# McMillan–Hopfield factorisation of λ

For a harmonic crystal with one atom of mass $M$ per cell, the electron–phonon coupling constant factorises as

$$\lambda=\frac{\eta}{M\langle\omega^2\rangle},\qquad \eta=N(0)\langle I^2\rangle .$$

The numerator contains electronic quantities. The denominator is a mean force constant, weighted by the coupling. The factorisation rests on a sum rule: at fixed electronic matrix elements, the first moment of $\alpha^2F$ does not depend on the force constants. The derivation also shows that $\lambda$ is independent of $M$.

## Premises and conventions

1. The crystal is a non-magnetic Bravais lattice of $N$ atoms at sites $\mathbf R_l$, with periodic boundary conditions. The displacements $\mathbf u_l$ are harmonic.
2. Electrons couple to the ions to first order in $\mathbf u_l$, through the static, screened potential $V(\mathbf r)$.
3. The electronic states, the potential gradients and the force constants are those of clamped ions at fixed lattice sites. The ionic mass does not enter them.
4. The lattice is stable: each phonon frequency at $\mathbf q\neq0$ is positive. The integrals for $\lambda$ and for the first moment converge, and both are non-zero.

Electron energies $\varepsilon_{\mathbf k}$ are measured from the Fermi level. $N(0)$ is the density of states **per atom and per spin**,

$$N(0)=\frac1N\sum_{\mathbf k}\delta(\varepsilon_{\mathbf k}).$$

The double Fermi-surface average of a quantity $X_{\mathbf k'\mathbf k}$ is

$$\langle\!\langle X\rangle\!\rangle=\frac{\sum_{\mathbf k\mathbf k'}\delta(\varepsilon_{\mathbf k})\,\delta(\varepsilon_{\mathbf k'})\,X_{\mathbf k'\mathbf k}}{\sum_{\mathbf k\mathbf k'}\delta(\varepsilon_{\mathbf k})\,\delta(\varepsilon_{\mathbf k'})}.$$

The symbol $\omega$ denotes an angular frequency, and $\alpha^2F(\omega)$ is dimensionless. Sums over $\mathbf k$ are taken in the limit $N\to\infty$.

## Step 1: phonons and their completeness

Let $\Phi_{\alpha\beta}(\mathbf R_l-\mathbf R_m)$ be the second derivative of the lattice energy with respect to $u_{l\alpha}$ and $u_{m\beta}$. Its Fourier transform is

$$\Phi_{\alpha\beta}(\mathbf q)=\sum_{\mathbf R}\Phi_{\alpha\beta}(\mathbf R)\,e^{-i\mathbf q\cdot\mathbf R}.$$

Inversion about a lattice site gives $\Phi_{\alpha\beta}(\mathbf R)=\Phi_{\alpha\beta}(-\mathbf R)$, so $\Phi(\mathbf q)$ is real. Exchanging the order of differentiation gives $\Phi_{\alpha\beta}(\mathbf R)=\Phi_{\beta\alpha}(-\mathbf R)$, so it is also symmetric. The equation of motion is therefore a real symmetric eigenvalue problem,

$$\Phi(\mathbf q)\,\mathbf e_{\mathbf q\nu}=M\omega_{\mathbf q\nu}^2\,\mathbf e_{\mathbf q\nu},\qquad \nu=1,2,3 .$$

Its eigenvectors can be chosen real and orthonormal, with $\mathbf e_{-\mathbf q\nu}=\mathbf e_{\mathbf q\nu}$. Three orthonormal vectors in three dimensions form a complete set:

$$\sum_\nu e_{\mathbf q\nu,\alpha}\,e_{\mathbf q\nu,\beta}=\delta_{\alpha\beta}.$$

This holds at each $\mathbf q$, whatever the force constants are.

The displacement operator is

$$\mathbf u_l=\sum_{\mathbf q\nu}\sqrt{\frac{\hbar}{2NM\omega_{\mathbf q\nu}}}\;\mathbf e_{\mathbf q\nu}\,e^{i\mathbf q\cdot\mathbf R_l}\left(a_{\mathbf q\nu}+a^\dagger_{-\mathbf q\nu}\right).$$

The uniform translation $\mathbf q=0$ is left out of the phonon sum. The prefactor follows from the zero-point mean square $\hbar/(2M\omega)$ of an oscillator, shared among $N$ atoms.

## Step 2: the coupling vector

To first order, the change of the potential is $\delta V=\sum_l\mathbf u_l\cdot\partial V/\partial\mathbf u_l$. The gradient for atom $l$ is the gradient for atom 0 shifted by $\mathbf R_l$. Bloch's theorem then gives

$$\langle\mathbf k'|\frac{\partial V}{\partial\mathbf u_l}|\mathbf k\rangle=\frac1N\,e^{-i(\mathbf k'-\mathbf k)\cdot\mathbf R_l}\,\mathbf I_{\mathbf k'\mathbf k},\qquad \mathbf I_{\mathbf k'\mathbf k}=N\langle\mathbf k'|\frac{\partial V}{\partial\mathbf u_0}|\mathbf k\rangle .$$

The factor $N$ compensates the normalisation of the Bloch states over the whole crystal. The vector $\mathbf I$ has the dimension of energy per length.

Inserting $\mathbf u_l$ produces the lattice sum

$$\sum_l e^{i(\mathbf q-\mathbf k'+\mathbf k)\cdot\mathbf R_l}=N$$

if $\mathbf q$ equals $\mathbf k'-\mathbf k$ up to a reciprocal lattice vector, and zero otherwise. Hence

$$\langle\mathbf k'|\delta V|\mathbf k\rangle=\frac1{\sqrt N}\sum_\nu g_{\mathbf k'\mathbf k\nu}\left(a_{\mathbf q\nu}+a^\dagger_{-\mathbf q\nu}\right),\qquad g_{\mathbf k'\mathbf k\nu}=\sqrt{\frac{\hbar}{2M\omega_{\mathbf q\nu}}}\;\mathbf e_{\mathbf q\nu}\cdot\mathbf I_{\mathbf k'\mathbf k}.$$

From here on, $\mathbf q$ stands for $\mathbf k'-\mathbf k$ folded into the first Brillouin zone.

## Step 3: the Eliashberg function

With this normalisation of $g$, the Eliashberg function and the coupling constant are defined by

$$\alpha^2F(\omega)=\frac{N(0)}{\hbar}\left\langle\!\!\left\langle\sum_\nu|g_{\mathbf k'\mathbf k\nu}|^2\,\delta(\omega-\omega_{\mathbf q\nu})\right\rangle\!\!\right\rangle,\qquad \lambda=2\int_0^\infty\frac{\alpha^2F(\omega)}{\omega}\,d\omega .$$

Substituting $g$ cancels $\hbar$:

$$\alpha^2F(\omega)=\frac{N(0)}{2M\omega}\left\langle\!\!\left\langle\sum_\nu|\mathbf e_{\mathbf q\nu}\cdot\mathbf I_{\mathbf k'\mathbf k}|^2\,\delta(\omega-\omega_{\mathbf q\nu})\right\rangle\!\!\right\rangle .$$

The factor $1/\omega$ comes from the zero-point amplitude. Multiplication by $\omega$ removes it.

## Step 4: moments and the sum rule

Multiply by $2\omega^{1+2p}$ and integrate, for an integer $p$ for which the integral converges:

$$2\int_0^\infty\omega^{1+2p}\alpha^2F\,d\omega=\frac{N(0)}{M}\left\langle\!\!\left\langle\sum_\nu|\mathbf e_{\mathbf q\nu}\cdot\mathbf I|^2\,\omega_{\mathbf q\nu}^{2p}\right\rangle\!\!\right\rangle .$$

The matrix $\Phi(\mathbf q)/M$ has eigenvalues $\omega_{\mathbf q\nu}^2$ and eigenvectors $\mathbf e_{\mathbf q\nu}$. Its spectral decomposition turns the mode sum into a matrix element:

$$2\int_0^\infty\omega^{1+2p}\alpha^2F\,d\omega=\frac{N(0)}{M^{1+p}}\left\langle\!\left\langle\mathbf I^\dagger\,\Phi(\mathbf q)^p\,\mathbf I\right\rangle\!\right\rangle .$$

Two values of $p$ give the factorisation.

**First moment, $p=0$.** The matrix power is the identity, which is the completeness relation of Step 1:

$$2\int_0^\infty\omega\,\alpha^2F(\omega)\,d\omega=\frac{N(0)\langle I^2\rangle}{M},\qquad \langle I^2\rangle=\langle\!\langle|\mathbf I_{\mathbf k'\mathbf k}|^2\rangle\!\rangle .$$

The force constants have dropped out. Changing them at fixed $N(0)$, Fermi surface and $\mathbf I$ can reshape $\alpha^2F$ but leaves this integral unchanged.

**Coupling constant, $p=-1$.** The powers of $M$ cancel:

$$\lambda=N(0)\left\langle\!\left\langle\mathbf I^\dagger\,\Phi(\mathbf q)^{-1}\,\mathbf I\right\rangle\!\right\rangle .$$

Thus $\lambda$ depends on the force constants, but not on the mass.

## Step 5: the factorisation

Define averages over the normalised weight $2\alpha^2F(\omega)/(\lambda\omega)$. The second moment is

$$\langle\omega^2\rangle=\frac2\lambda\int_0^\infty\omega\,\alpha^2F(\omega)\,d\omega .$$

The integral is the first moment of $\alpha^2F$, because the weight contains $1/\omega$. Inserting the sum rule gives $\lambda\langle\omega^2\rangle=\eta/M$, and therefore

$$\boxed{\;\lambda=\frac{N(0)\langle I^2\rangle}{M\langle\omega^2\rangle}=\frac{\eta}{M\langle\omega^2\rangle}\;}$$

Dividing the two moments of Step 4 identifies the denominator:

$$M\langle\omega^2\rangle=\frac{\langle\!\langle\mathbf I^\dagger\mathbf I\rangle\!\rangle}{\langle\!\langle\mathbf I^\dagger\Phi(\mathbf q)^{-1}\mathbf I\rangle\!\rangle}.$$

It is a harmonic mean of the eigenvalues of $\Phi(\mathbf q)$, in which each mode is weighted by $|\mathbf e_{\mathbf q\nu}\cdot\mathbf I|^2$.

**Spin convention.** If the density of states counts both spins, $N_{\rm tot}(0)=2N(0)$, the same quantity reads $\eta=N_{\rm tot}(0)\langle I^2\rangle/2$.

## Step 6: what a change of mass does

Replace $M$ by $rM$. By premise 3, $\Phi$, $\mathbf I$ and $N(0)$ stay fixed. The eigenvectors are unchanged, and each frequency becomes $\omega_{\mathbf q\nu}/\sqrt r$. With

$$\delta\!\left(\omega-\frac{\omega_{\mathbf q\nu}}{\sqrt r}\right)=\sqrt r\,\delta(\sqrt r\,\omega-\omega_{\mathbf q\nu}),$$

the formula of Step 3 gives

$$\alpha^2F_{rM}(\omega)=\alpha^2F_M(\sqrt r\,\omega).$$

The frequency axis is rescaled and the height of the spectrum is unchanged. The measure $d\omega/\omega$ is invariant under this change of scale, so $\lambda$ stays the same. The first moment is divided by $r$, and so is $\langle\omega^2\rangle$.

A constant $\lambda$ does not imply a constant transition temperature. Take the isotropic linearised Eliashberg equations with a constant density of states and no Coulomb repulsion:

$$\Delta_n\left[1+\frac{1}{2n+1}\sum_m\lambda(\nu_{n-m})\,\mathrm{sgn}(2m+1)\right]=\sum_m\frac{\lambda(\nu_{n-m})}{|2m+1|}\,\Delta_m ,$$

$$\lambda(\nu)=2\int_0^\infty\frac{\omega\,\alpha^2F(\omega)}{\omega^2+\nu^2}\,d\omega,\qquad \nu_j=\frac{2\pi jk_BT}{\hbar}.$$

Substituting the rescaled spectrum gives $\lambda_{rM}(\nu)=\lambda_M(\sqrt r\,\nu)$. Temperature and mass then enter through the product $\sqrt r\,T$, so $T_c$ is proportional to $M^{-1/2}$ under these premises.

## A check that can be done by hand

Consider a model with a spherical Fermi surface of radius $k_F$, small enough that each $\mathbf k'-\mathbf k$ lies in the first zone. The electron energy depends on $|\mathbf k|$ alone. Let $s=|\mathbf k'-\mathbf k|/(2k_F)$. If $\theta$ is the angle between $\mathbf k$ and $\mathbf k'$, then $s=\sin(\theta/2)$. The uniform distribution of $\cos\theta$ becomes the weight $2s\,ds$ on $0\le s\le1$.

Let $\mathbf I$ be parallel to $\mathbf q$ with $|\mathbf I|=I_0s$, and let each mode be either longitudinal or transverse. The transverse modes then drop out, and

$$\langle I^2\rangle=I_0^2\int_0^1 2s^3\,ds=\frac{I_0^2}{2}.$$

For an increasing longitudinal dispersion $\omega(s)$, the delta function gives

$$\alpha^2F(\omega)=\frac{N(0)I_0^2}{M}\,\frac{s^3}{\omega\,(d\omega/ds)} ,$$

evaluated at the $s$ for which $\omega(s)=\omega$. Now compare two dispersions with the same top frequency $\omega_0$. Write $y=\omega/\omega_0$ and $\lambda_0=N(0)I_0^2/(M\omega_0^2)$.

| Quantity | $\omega=\omega_0s$ | $\omega=2\omega_0s/(1+s)$ |
|---|---|---|
| $\alpha^2F/\lambda_0$ | $y^2$ | $2y^2/(2-y)^5$ |
| $2\int\omega\,\alpha^2F\,d\omega$, in units of $N(0)I_0^2/M$ | $1/2$ | $1/2$ |
| $\lambda/\lambda_0$ | $1$ | $17/24$ |
| $\langle\omega^2\rangle/\omega_0^2$ | $1/2$ | $12/17$ |

The spectra and coupling constants differ, while both first moments equal $N(0)\langle I^2\rangle/(2M)$. In both columns the product $\lambda\langle\omega^2\rangle$ is $\lambda_0\omega_0^2/2$.

The two first-moment curves separate at intermediate frequencies but meet at the top frequency, whereas the two curves for $\lambda$ end at different values. Plotted are the integrals $2\int\omega\,\alpha^2F\,d\omega$, in units of $N(0)I_0^2/M$, and $2\int(\alpha^2F/\omega)\,d\omega$, in units of $\lambda_0$, each taken from zero up to $y$. Both dispersions have the same $N(0)$, $I_0$, $M$ and $\omega_0$.

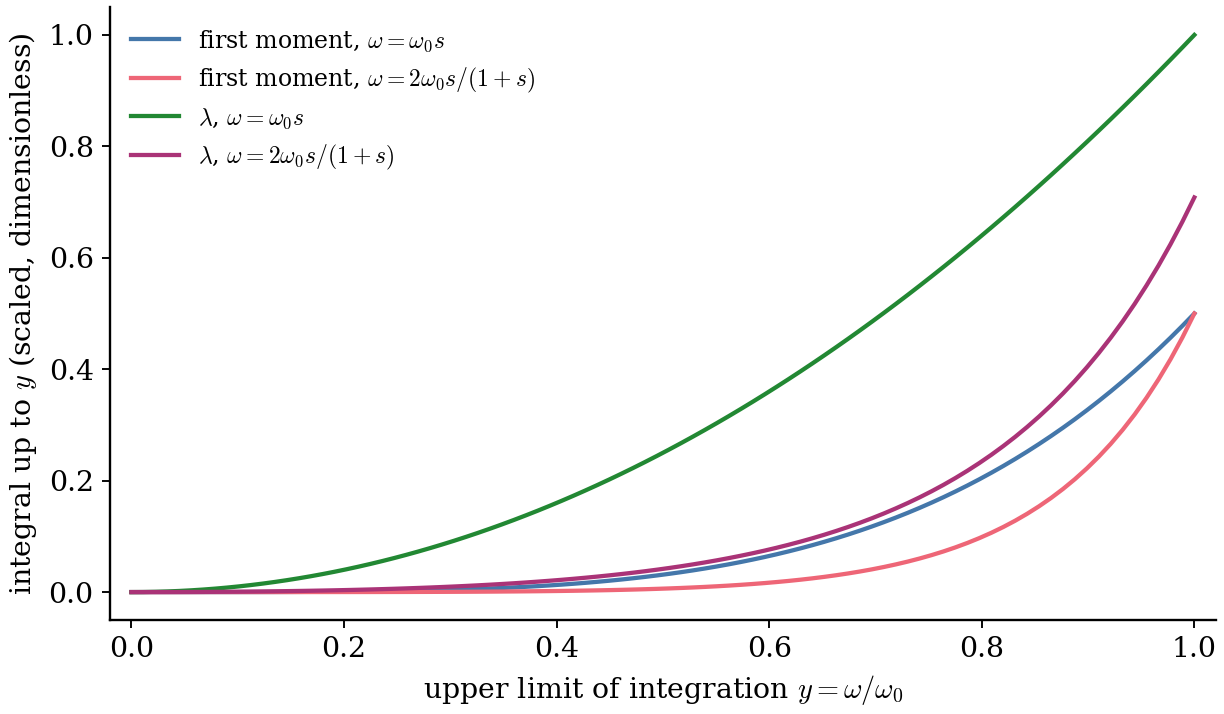

## Numerical illustration: η from a tunnelling-type spectrum

Take a model superconducting wiring metal whose atoms have the mass of niobium, $M=$ 92.906 amu. An assumed $\alpha^2F$ plays the part of a spectrum inverted from tunnelling data. The results belong to this model.

In terms of the phonon energy $\Omega=\hbar\omega$, the spectrum is a sum of two parabolic peaks,

$$\alpha^2F=\sum_{j=1}^2A_j\left[1-\left(\frac{\Omega-E_j}{w_j}\right)^2\right],$$

where each term is present for $|\Omega-E_j|<w_j$ and zero elsewhere. All peak parameters are assumed:

| Peak | $A_j$ | $E_j$ (meV) | $w_j$ (meV) |
|---|---|---|---|
| 1 | 1.0 | 16 | 5 |
| 2 | 0.6 | 24 | 3 |

**Coupling constant.** With $c_j=E_j/w_j$, integrating each peak divided by $\Omega$ gives

$$\lambda=\sum_j2A_j\left[2c_j-(c_j^2-1)\ln\frac{c_j+1}{c_j-1}\right].$$

The result is $\lambda=$ 1.05.

**Second moment.** Each peak is even about its centre, so its first moment is its area $4A_jw_j/3$ times $E_j$. Hence

$$\langle\Omega^2\rangle=\frac{8}{3\lambda}\sum_jA_jE_jw_j .$$

This is 313 meV², with a root of 17.7 meV.

**Hopfield parameter.** Converting energy to angular frequency,

$$\eta=\lambda M\,\frac{\langle\Omega^2\rangle}{\hbar^2}.$$

This gives $\eta=$ 7.30 eV/Å², or 117 N/m.

**Matrix element.** For an assumed density of states $N(0)=$ 0.7 per eV, per atom and per spin, the root-mean-square coupling vector is $\sqrt{\eta/N(0)}=$ 3.23 eV/Å.

**Which average to use.** The mean energy with the same weight is $\langle\Omega\rangle=\frac{8}{3\lambda}\sum_jA_jw_j=$ 17.3 meV. Since the variance of $\Omega$ is positive, $\langle\Omega\rangle^2<\langle\Omega^2\rangle$. Using $\langle\Omega\rangle^2$ in place of $\langle\Omega^2\rangle$ would make $\eta$ too small by 4.77 percent.

**Change of mass.** Multiply the mass by 1.1 at fixed force constants. The root of the second moment falls to 16.9 meV, while $\lambda$ remains 1.05 and $\eta$ remains 7.30 eV/Å².